Office hours: the ionic and covalent states of LiF from second-harmonic data

Lecturer: Here is an inverse problem. A LiF molecule has its nuclei clamped at a distance of 7.5 Å. The z axis points from F to Li, and every field and dipole below is a component along it. The data are made for this exercise and rounded. In atomic units the ground-state dipole is μ00 = 1.41. The second-harmonic hyperpolarisability is βa = 1.15 × 10⁷ at a photon energy of 0.05 eV, and βb = 2.02 × 10⁷ at twice that photon energy. The standard errors are 1 % for each β and 0.01 for μ00, all independent.

Student: And the model?

Lecturer: Two real orthonormal states, I for Li⁺F⁻ and C for the covalent pair. The energy of I minus that of C is ε, and the coupling is H_IC = −t with t > 0. The dipole operator has the value d in I, zero in C, and no element between them. Find ε, t and d, with their errors.

Student: I need conventions before I trust any factor.

Lecturer: Atomic units, so ħ = 1 and photon energies are frequencies. The field F couples as −μF. The Taylor convention is μ(F) = μ00 + αF + ½βF². For a field F₀ cos ωt, the dipole at 2ω is then ¼β(−2ω;ω,ω)F₀² cos 2ωt, because cos² ωt = ½(1 + cos 2ωt).

Student: Then derive β. I have seen a two-level formula with a 6 in it, and I don't see where a 6 comes from.

Lecturer: Call the eigenstates 0 and 1, their gap Δ, and D = μ11 − μ00. Up to phase and norm the driven state is |0⟩ + X|1⟩. The Schrödinger equation gives

i dX/dt = −μ01F + (Δ − DF)X + μ01F X².

Student: And now you will drop the last term.

Lecturer: X starts at first order in F, so that term is of third order, and β needs second order. To that order the dipole is μ00 + 2μ01 Re X + D|X|². Assume that the field is switched on slowly from state 0, that there is no damping, and that neither ω nor 2ω equals Δ. The first-order solution is

X₁ = ½μ01F₀ [e^(−iωt)/(Δ−ω) + e^(iωt)/(Δ+ω)].

The term −DF X₁ drives the second order, whose part at 2ω is

X₂ = ¼μ01D F₀² {e^(−2iωt)/[(Δ−ω)(Δ−2ω)] + e^(2iωt)/[(Δ+ω)(Δ+2ω)]}.

Student: So 2μ01 Re X₂ gives two terms. At ω = 0 they add up to 4μ01²D/Δ², so the 6 is still missing.

Lecturer: You left out D|X₁|². Its cross term also oscillates at 2ω. Collect all three and set the sum equal to ¼βF₀² cos 2ωt:

β(−2ω;ω,ω) = 2μ01²D {1/[(Δ−ω)(Δ−2ω)] + 1/[(Δ+ω)(Δ+2ω)] + 1/(Δ²−ω²)}.

Over the common denominator (Δ²−ω²)(Δ²−4ω²), the numerators add up to (2Δ²+4ω²) + (Δ²−4ω²) = 3Δ². Therefore

β(0) = 6μ01²D/Δ²,
β(−2ω;ω,ω) = β(0) Δ⁴/[(Δ²−ω²)(Δ²−4ω²)].

Student: Can I check the static part without perturbation theory?

Lecturer: Yes. Measured from the energy of C, the ground-state energy in a static field is

E₀(F) = ½(ε−dF) − ½√[(ε−dF)² + 4t²].

Since μ = −dE₀/dF, β(0) is minus the third derivative at F = 0, which is 6d³t²ε/Δ⁵ with Δ² = ε² + 4t². Now express the dipoles in the model and compare. Let p be the ionic weight of the ground state:

|0⟩ = √p |I⟩ + √(1−p) |C⟩,
|1⟩ = √(1−p) |I⟩ − √p |C⟩.

Then μ00 = dp, μ11 = d(1−p) and μ01 = d√[p(1−p)]. Writing H in terms of its eigenstates gives ε = (1−2p)Δ and t = Δ√[p(1−p)].

Student: So 6μ01²D/Δ² = 6d³p(1−p)(1−2p)/Δ², and with your ε and t that is 6d³t²ε/Δ⁵. It agrees. But the inversion looks ugly. The ratio of two dispersion factors should be a quartic in Δ.

Lecturer: Write it for ω and 2ω. The factor Δ²−4ω² occurs in both and cancels. With r = βb/βa,

r = (Δ²−ω²)/(Δ²−16ω²), so Δ² = ω²(16r−1)/(r−1).

Student: How do I know that 4ω, the second harmonic of the second measurement, isn't above the gap?

Lecturer: The data say so. The result can be written Δ² = ω²[16 + 15/(r−1)], which exceeds 16ω² whenever r > 1. Here r = 1.757, so Δ = 299.3 meV. Putting Δ² back into βa gives

β(0) = 45r(4r+1)βa/(16r−1)²,

which is 9.93 × 10⁶ in atomic units.

Student: That leaves p and d, with β(0) and μ00 to fix them.

Lecturer: Eliminate d = μ00/p and set x = 1/p. Then

K = β(0)Δ²/(6μ00³) = (x−1)(x−2),

with Δ in atomic units. Hence x = ½(3 ± S), where S = 2√(K+¼).

Student: Two roots. You can't choose the one you like.

Lecturer: A weight cannot exceed 1, so x ≥ 1. Both β values and μ00 are positive and Δ > 4ω, so K > 0 and S > 1. The minus sign then gives x < 1 and is ruled out. What remains is

p = 2/(3+S).

With K = 71.4, the ionic weight is p = 0.1003 and d = μ00/p = 14.05 atomic units.

Student: Suppose β had been negative.

Lecturer: For −¼ < K < 0 both roots lie between 1 and 2, and the three data fit two different molecules. The static polarisability would decide between them. In this model α(0) = 2μ01²/Δ = 2μ00²(x−1)/Δ, which is different for the two roots.

Student: Fine. Then ε = (1−2p)Δ = 239.2 meV and t = Δ√[p(1−p)] = 89.9 meV. For the error of t I take the errors of Δ and p and add their contributions in quadrature.

Lecturer: That rule needs independent errors. Δ and p both come from βa and βb, so go back to the data. Let ηa, ηb and ημ be the small relative errors of βa, βb and μ00, and work to first order. From the logarithm of Δ²,

δΔ/Δ = c(ηa − ηb), c = 15r/[2(16r−1)(r−1)].

Next take Q = β(0)Δ², which is proportional to βa r(4r+1)/[(16r−1)(r−1)] at fixed ω. Its logarithm gives

δQ/Q = (1+g)ηa − gηb,
g = r/(r−1) + 16r/(16r−1) − 4r/(4r+1) − 1.

Student: And K is Q/(6μ00³), so δK/K = δQ/Q − 3ημ. How does that reach p?

Lecturer: dK/dx = 2x−3 = S, and δp/p = −δx/x. Therefore

δp/p = −h[(1+g)ηa − gηb − 3ημ], h = Kp/S.

The rest follows from the definitions:

δd/d = ημ − δp/p,
δt/t = δΔ/Δ + {(1−2p)/[2(1−p)]} δp/p,
δε/ε = δΔ/Δ − [2p/(1−2p)] δp/p.

Insert δΔ/Δ and δp/p, and collect the coefficients of ηa, ηb and ημ before squaring anything. In that order they are:

Δ: 0.642, −0.642, 0
p: −1.05, 0.628, 1.27
d: 1.05, −0.628, −0.270
t: 0.176, −0.364, 0.564
ε: 0.906, −0.800, −0.319

Student: For t, then, I square each coefficient times its standard error, add, and take the root. That gives 0.57 %. My way would have given 1.1 %. I expected a shared error to make things worse.

Lecturer: Look at the signs. If βa is too high, Δ comes out too high and p too low. In t these two shifts oppose each other. In ε they reinforce each other, because p enters there with a minus sign.

Student: Wouldn't lower photon energies be better? The response is then closer to static, and I need less correction.

Lecturer: Test that on the gap. Put z = Δ/ω and substitute r = (z²−1)/(z²−16) in c:

c = (z²−1)(z²−16)/(30z²) = (z² − 17 + 16/z²)/30.

For Δ > 4ω this rises with z. At fixed relative errors of the two β values, a lower photon energy gives a worse Δ. The two β values approach each other, and their ratio carries the information on the gap.

Student: So I should go up until 4ω nearly reaches Δ.

Lecturer: Within the undamped model, c falls to zero there. The premises exclude the point 4ω = Δ itself, where βb diverges.

How much does the choice of ω matter for the error of the gap? The plot shows the first-order standard error of Δ against ω, the lower of the two photon energies, with Δ held at 299.3 meV and the standard error of each β at 1 %. At the 0.05 eV of our data it is 2.7 meV, at half that photon energy it would be 17.8 meV, and towards 4ω = Δ it falls to zero.

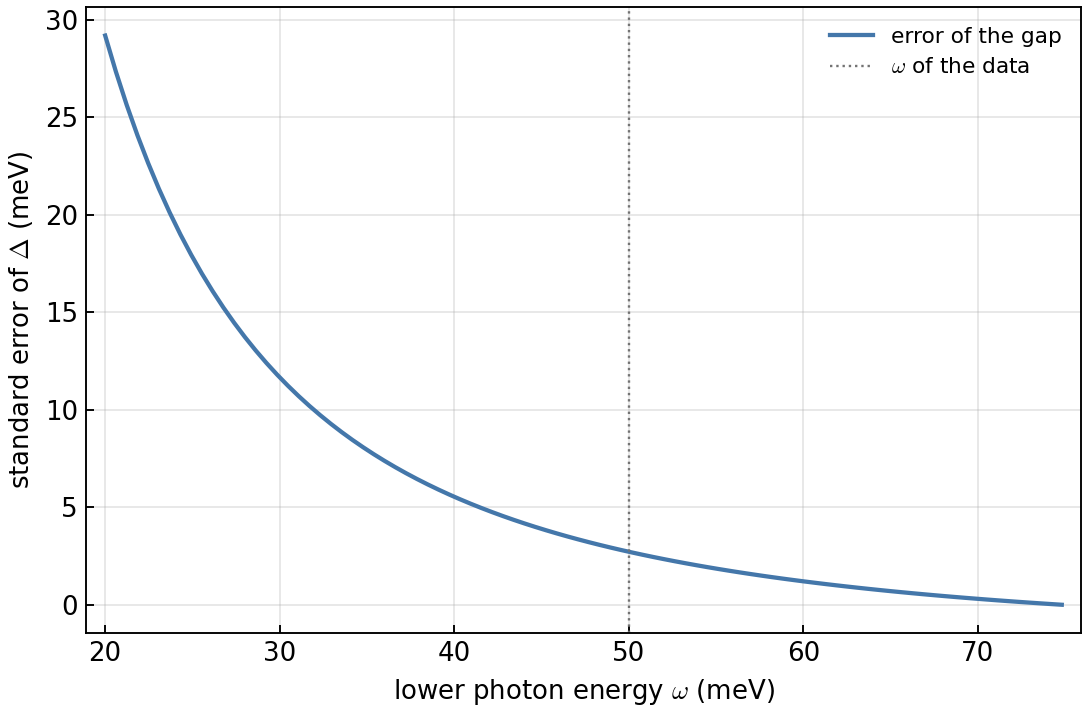

Student: One more objection. Here three parameters reproduce three data exactly, so no residual is left to test the model. What would have told me that the model is wrong?

Lecturer: The bond length, which the inversion did not use, can test the model only together with a further hypothesis. A mismatch beyond the errors would show that at least one of the two is wrong. Take as the hypothesis that the ionic state consists of two unpolarised unit charges at the nuclei. Then d equals the distance in units of a₀, which is 14.17. You inferred 14.05 with a standard error of 0.17.

Student: The difference is 0.12, less than one standard error. So the model is right?

Lecturer: The data are compatible with the model and the added hypothesis. One passed test doesn't exclude a different model that gives the same three numbers. Now state your result.

Student: For the model molecule at this bond length, with one standard error each:

gap Δ = 299.3 ± 2.7 meV
ionic weight p = 0.1003 ± 0.0015
ionic-state dipole d = 14.05 ± 0.17 atomic units
energy difference ε = 239.2 ± 2.9 meV
coupling t = 89.9 ± 0.5 meV

Since p < ½, the ground state is mainly covalent, and the ionic state lies above the covalent one by ε. Excitation therefore raises the dipole, D > 0, and that is why β is positive along the axis from F to Li.